## How short can an acoustically driven silicon rib isolator be?

**Question.** I have a silicon rib waveguide that carries two modes. An acoustic wave at 3 GHz modulates its index as a travelling wave. Forward light enters in mode 1 and is phase-matched for conversion to mode 2, with its frequency shifted up. Backward light also enters in mode 1, at the same optical frequency. I want all of the forward light converted and none of the backward light. I can choose the length and the drive strength. What is the shortest rib that does this?

---

**Answer.** With $\Omega$ the angular frequency of the modulation and $n_{g2}$ the group index of mode 2, the shortest length is

$$L_{\min}=\frac{\sqrt3\,\pi c}{2\,\Omega\, n_{g2}} .$$

The problems below build this up and then apply it to your rib.

**Conventions and premises.** Light travelling towards $+z$ varies as $e^{i(kz-\omega t)}$, and $k_1(\omega)$, $k_2(\omega)$ are the positive propagation constants of the two modes. The index modulation is proportional to $\cos(qz-\Omega t)$ with $\Omega>0$; $q$ may have either sign. Amplitudes $a_1,a_2$ are normalised so that $|a|^2$ is a photon flux, and "conversion" means the fraction of photons that change mode.

The rib is lossless and the modulation is uniform between sharp ends. It couples the modes to each other, not to themselves, with the same real coupling $\kappa>0$ in both directions. Reflections are left out. In each direction, the model keeps the input wave and the one sideband whose mismatch does not contain $2q$.

### Problem 1. Which sideband matters in each direction?

Forward upward conversion is phase-matched. Find the mismatch of downward conversion for backward light.

**Solution.** The forward wave in mode 1 is multiplied by the component $e^{i(qz-\Omega t)}$ of the modulation. This produces frequency $\omega+\Omega$ and wavenumber $k_1(\omega)+q$. Phase matching to mode 2 therefore requires

$$q=k_2(\omega+\Omega)-k_1(\omega).$$

For backward light, let $s=-z$ be the distance coordinate along its path. The modulation becomes $\cos(qs+\Omega t)$. Its component $e^{i(qs+\Omega t)}$ adds $q$ to the wavenumber and *lowers* the frequency to $\omega-\Omega$. The mismatch, defined as the wavenumber of mode 2 minus that of the driving term, is

$$\delta_b=k_2(\omega-\Omega)-k_1(\omega)-q=-\big[k_2(\omega+\Omega)-k_2(\omega-\Omega)\big].$$

The slope of $k_2$ is $n_{g2}/c$. If $n_{g2}$ is constant from $\omega-\Omega$ to $\omega+\Omega$, then

$$\delta_b=-\Delta,\qquad \Delta=\frac{2\Omega n_{g2}}{c}.$$

The same result holds if $n_{g2}$ varies linearly over that interval, provided its value at $\omega$ is used: the deviations above and below $\omega$ cancel in the integral of the slope.

The other component of the modulation gives the two omitted first-order processes:

| Direction | Frequency | Mismatch |
|---|---|---|
| forward | $\omega+\Omega$ | $0$ |
| forward | $\omega-\Omega$ | $2q-\Delta$ |
| backward | $\omega-\Omega$ | $-\Delta$ |
| backward | $\omega+\Omega$ | $2q$ |

### Problem 2. How much light is converted at a given mismatch?

Light enters in mode 1 with $a_1(0)=1$ and $a_2(0)=0$. Find the conversion after a length $L$ for mismatch $\delta$.

**Solution.** Let $s$ now denote distance along the path in either direction. The coupled-mode equations are

$$\frac{da_1}{ds}=i\kappa\,a_2e^{i\delta s},\qquad
\frac{da_2}{ds}=i\kappa\,a_1e^{-i\delta s}.$$

They conserve $|a_1|^2+|a_2|^2$. Differentiate the second equation and use the first to eliminate $a_1$:

$$a_2''+i\delta\,a_2'+\kappa^2a_2=0,\qquad a_2(0)=0,\quad a_2'(0)=i\kappa .$$

The solution is

$$a_2(s)=\frac{i\kappa}{S}\,e^{-i\delta s/2}\sin(Ss),\qquad S=\sqrt{\kappa^2+\frac{\delta^2}{4}} .$$

The conversion is therefore

$$P(L)=\frac{\kappa^2}{\kappa^2+\delta^2/4}\,\sin^2(SL).$$

A mismatch does two things: it lowers the greatest possible conversion, and it shortens the distance after which the light is back in mode 1. The second effect is the one the isolator uses.

### Problem 3. Which lengths satisfy both requirements?

Find every combination of length and coupling that gives full forward conversion and zero backward conversion.

**Solution.** Forward, $\delta=0$ and $P_f=\sin^2(\kappa L)$. Full conversion requires

$$\kappa L=\left(m+\tfrac12\right)\pi,\qquad m=0,1,2,\dots$$

Backward, $\delta^2=\Delta^2$. Since $\kappa$ is not zero, zero conversion requires the sine to vanish:

$$L\sqrt{\kappa^2+\frac{\Delta^2}{4}}=n\pi,\qquad n=1,2,3,\dots$$

Square this condition and subtract the square of the first:

$$\left(\frac{\Delta L}{2}\right)^2=\pi^2\left[n^2-\left(m+\tfrac12\right)^2\right].$$

The left side is positive, so $n\ge m+1$. Each such pair of integers gives one length, with its coupling fixed by the forward condition.

### Problem 4. Which of these lengths is the shortest?

Minimise the length over both integers, and find the coupling that goes with it.

**Solution.** For a given $m$, the bracket is smallest at $n=m+1$, where

$$(m+1)^2-\left(m+\tfrac12\right)^2=m+\tfrac34 .$$

This is smallest at $m=0$, so the best pair is $m=0$, $n=1$. Then $\Delta L/2=\sqrt3\,\pi/2$, and

$$\boxed{L_{\min}=\frac{\sqrt3\,\pi}{\Delta}=\frac{\sqrt3\,\pi c}{2\Omega n_{g2}}}$$

The forward condition $\kappa L_{\min}=\pi/2$ fixes the coupling:

$$\kappa_0=\frac{\pi}{2L_{\min}}=\frac{\Omega n_{g2}}{\sqrt3\,c}.$$

Over this length the forward light completes half of a conversion cycle, from mode 1 to mode 2. The backward light completes a whole cycle and returns to mode 1.

The choice $m=0$, $n=1$ is illustrated by the fraction of photons in mode 2 along the shortest rib, with the coupling fixed at $\kappa_0$ and $s$ measured from the input end for each direction. The forward fraction rises steadily to one, while the backward fraction peaks at 25 percent halfway along and falls back to zero at the exit.

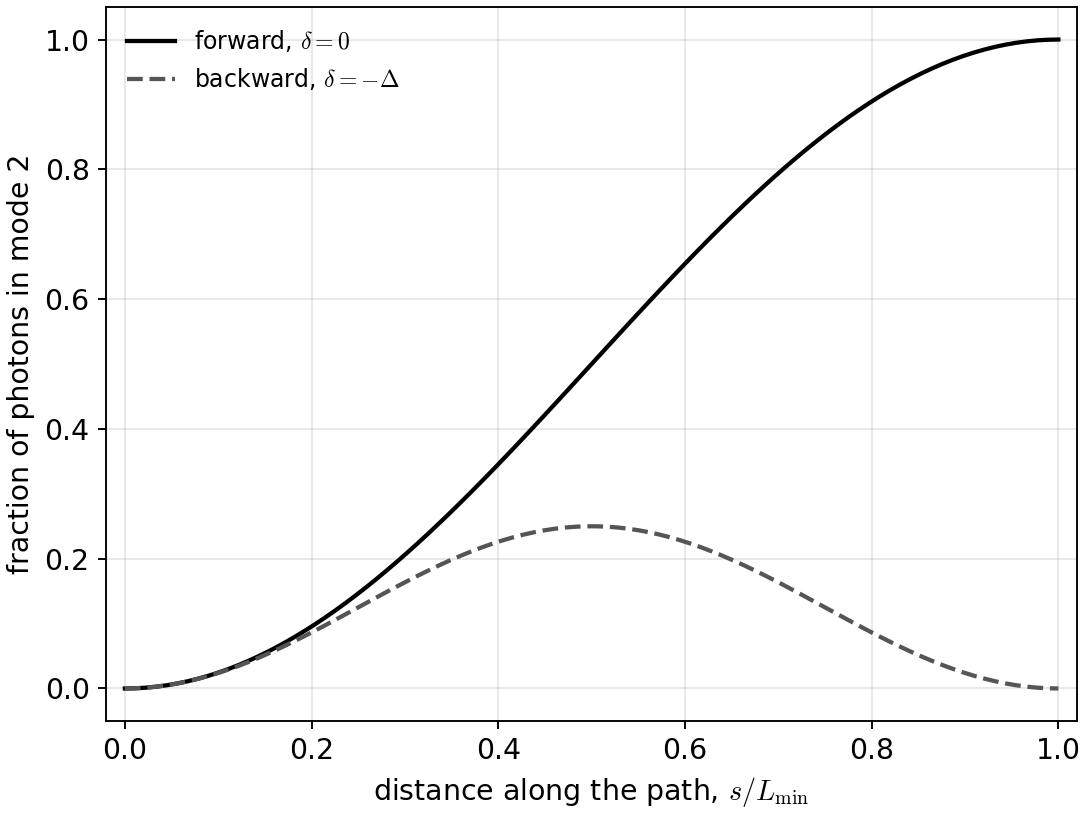

With $f=\Omega/2\pi$, the group delay of mode 2 through the rib is

$$\frac{n_{g2}L_{\min}}{c}=\frac{\sqrt3}{4f},$$

which is $\sqrt3/4$ of an acoustic period. A higher drive frequency shortens the device in inverse proportion, while the required coupling grows in proportion.

### Problem 5. Can a stronger drive make up for a shorter rib?

Let $L=rL_{\min}$ with $0<r<1$, and raise the coupling so that $\kappa L=\pi/2$ still holds. How much backward light is converted?

**Solution.** Now $\Delta L/2=r\sqrt3\,\pi/2$. Substitution into the result of Problem 2 gives

$$P_b(r)=\frac{\sin^2\!\left(\frac{\pi}{2}\sqrt{1+3r^2}\right)}{1+3r^2}.$$

For $0<r<1$ the argument of the sine lies between $\pi/2$ and $\pi$, so $P_b$ is not zero. At half the length, 43.7 percent of the backward photons are converted, although forward conversion is still complete. As $r\to0$, $P_b\to1$ and the difference between the directions disappears. A stronger drive restores the forward conversion but not the direction contrast.

### Problem 6. What does this give for the silicon rib at 3 GHz?

Take light of vacuum wavelength 1550 nm. The model rib has an assumed group index $n_{g2}=$ 4 and assumed effective indices $n_1=$ 2.8 and $n_2=$ 2.6 at $\omega$. The acoustic wave is a plane wave in the plane of the chip, with an assumed phase speed $v=$ 5000 m/s. Find the length, the coupling and the direction of the acoustic wave. Then find the isolation when the coupling is too large by an assumed fraction $\varepsilon=$ 0.02.

**Solution.**

**Length and coupling.** With $\Omega=2\pi f$, the backward mismatch is $\Delta=$ 5.03 cm⁻¹. Therefore

- $L_{\min}=$ 10.8 mm,
- $\kappa_0=$ 1.45 cm⁻¹,
- the group delay of mode 2 is 144 ps.

**Acoustic direction.** For constant $n_{g2}$, the phase-matching condition of Problem 1 becomes

$$q=\frac{(n_2-n_1)\,\omega+n_{g2}\Omega}{c}.$$

This gives $q=$ −0.810 µm⁻¹. The negative sign means that the modulation pattern runs against the forward light. The acoustic wavenumber is $K=\Omega/v=$ 3.77 µm⁻¹, which is larger than $|q|$, so the wave must cross the rib obliquely. The angle $\theta$ between its direction of travel and the forward light follows from $\cos\theta=q/K$, and is 102.4 degrees.

**Omitted first-order sidebands.** By Problem 2, a process with mismatch $2q$, taken alone, converts at most the fraction $\kappa_0^2/(\kappa_0^2+q^2)$. Here that is 3.2 × 10⁻⁸. The forward process with mismatch $2q-\Delta$ has a still smaller bound, because $q$ is negative.

**Isolation with a drive error.** Place ideal filters that pass mode 1 and remove mode 2 at both ends. At the design point, the mode-1 transmission is zero forward and one backward, so the device passes light in the *backward* direction. With $\kappa=(1+\varepsilon)\kappa_0$ and $L=L_{\min}$, the transmissions are

$$T_f=\cos^2\!\left[\frac{\pi}{2}(1+\varepsilon)\right],$$

$$T_b=1-\frac{(1+\varepsilon)^2}{(1+\varepsilon)^2+3}\,\sin^2\!\left[\frac{\pi}{2}\sqrt{(1+\varepsilon)^2+3}\right].$$

The forward leakage is $T_f=$ 9.87 × 10⁻⁴, and the backward loss is $1-T_b=$ 6.45 × 10⁻⁵. The isolation, $10\log_{10}(T_b/T_f)$, is 30.1 dB. In this model the drive error does more harm through forward leakage than through backward loss.

**So for your rib:** under the stated assumptions, make the modulated section 10.8 mm long and set the drive so that $\kappa L=\pi/2$.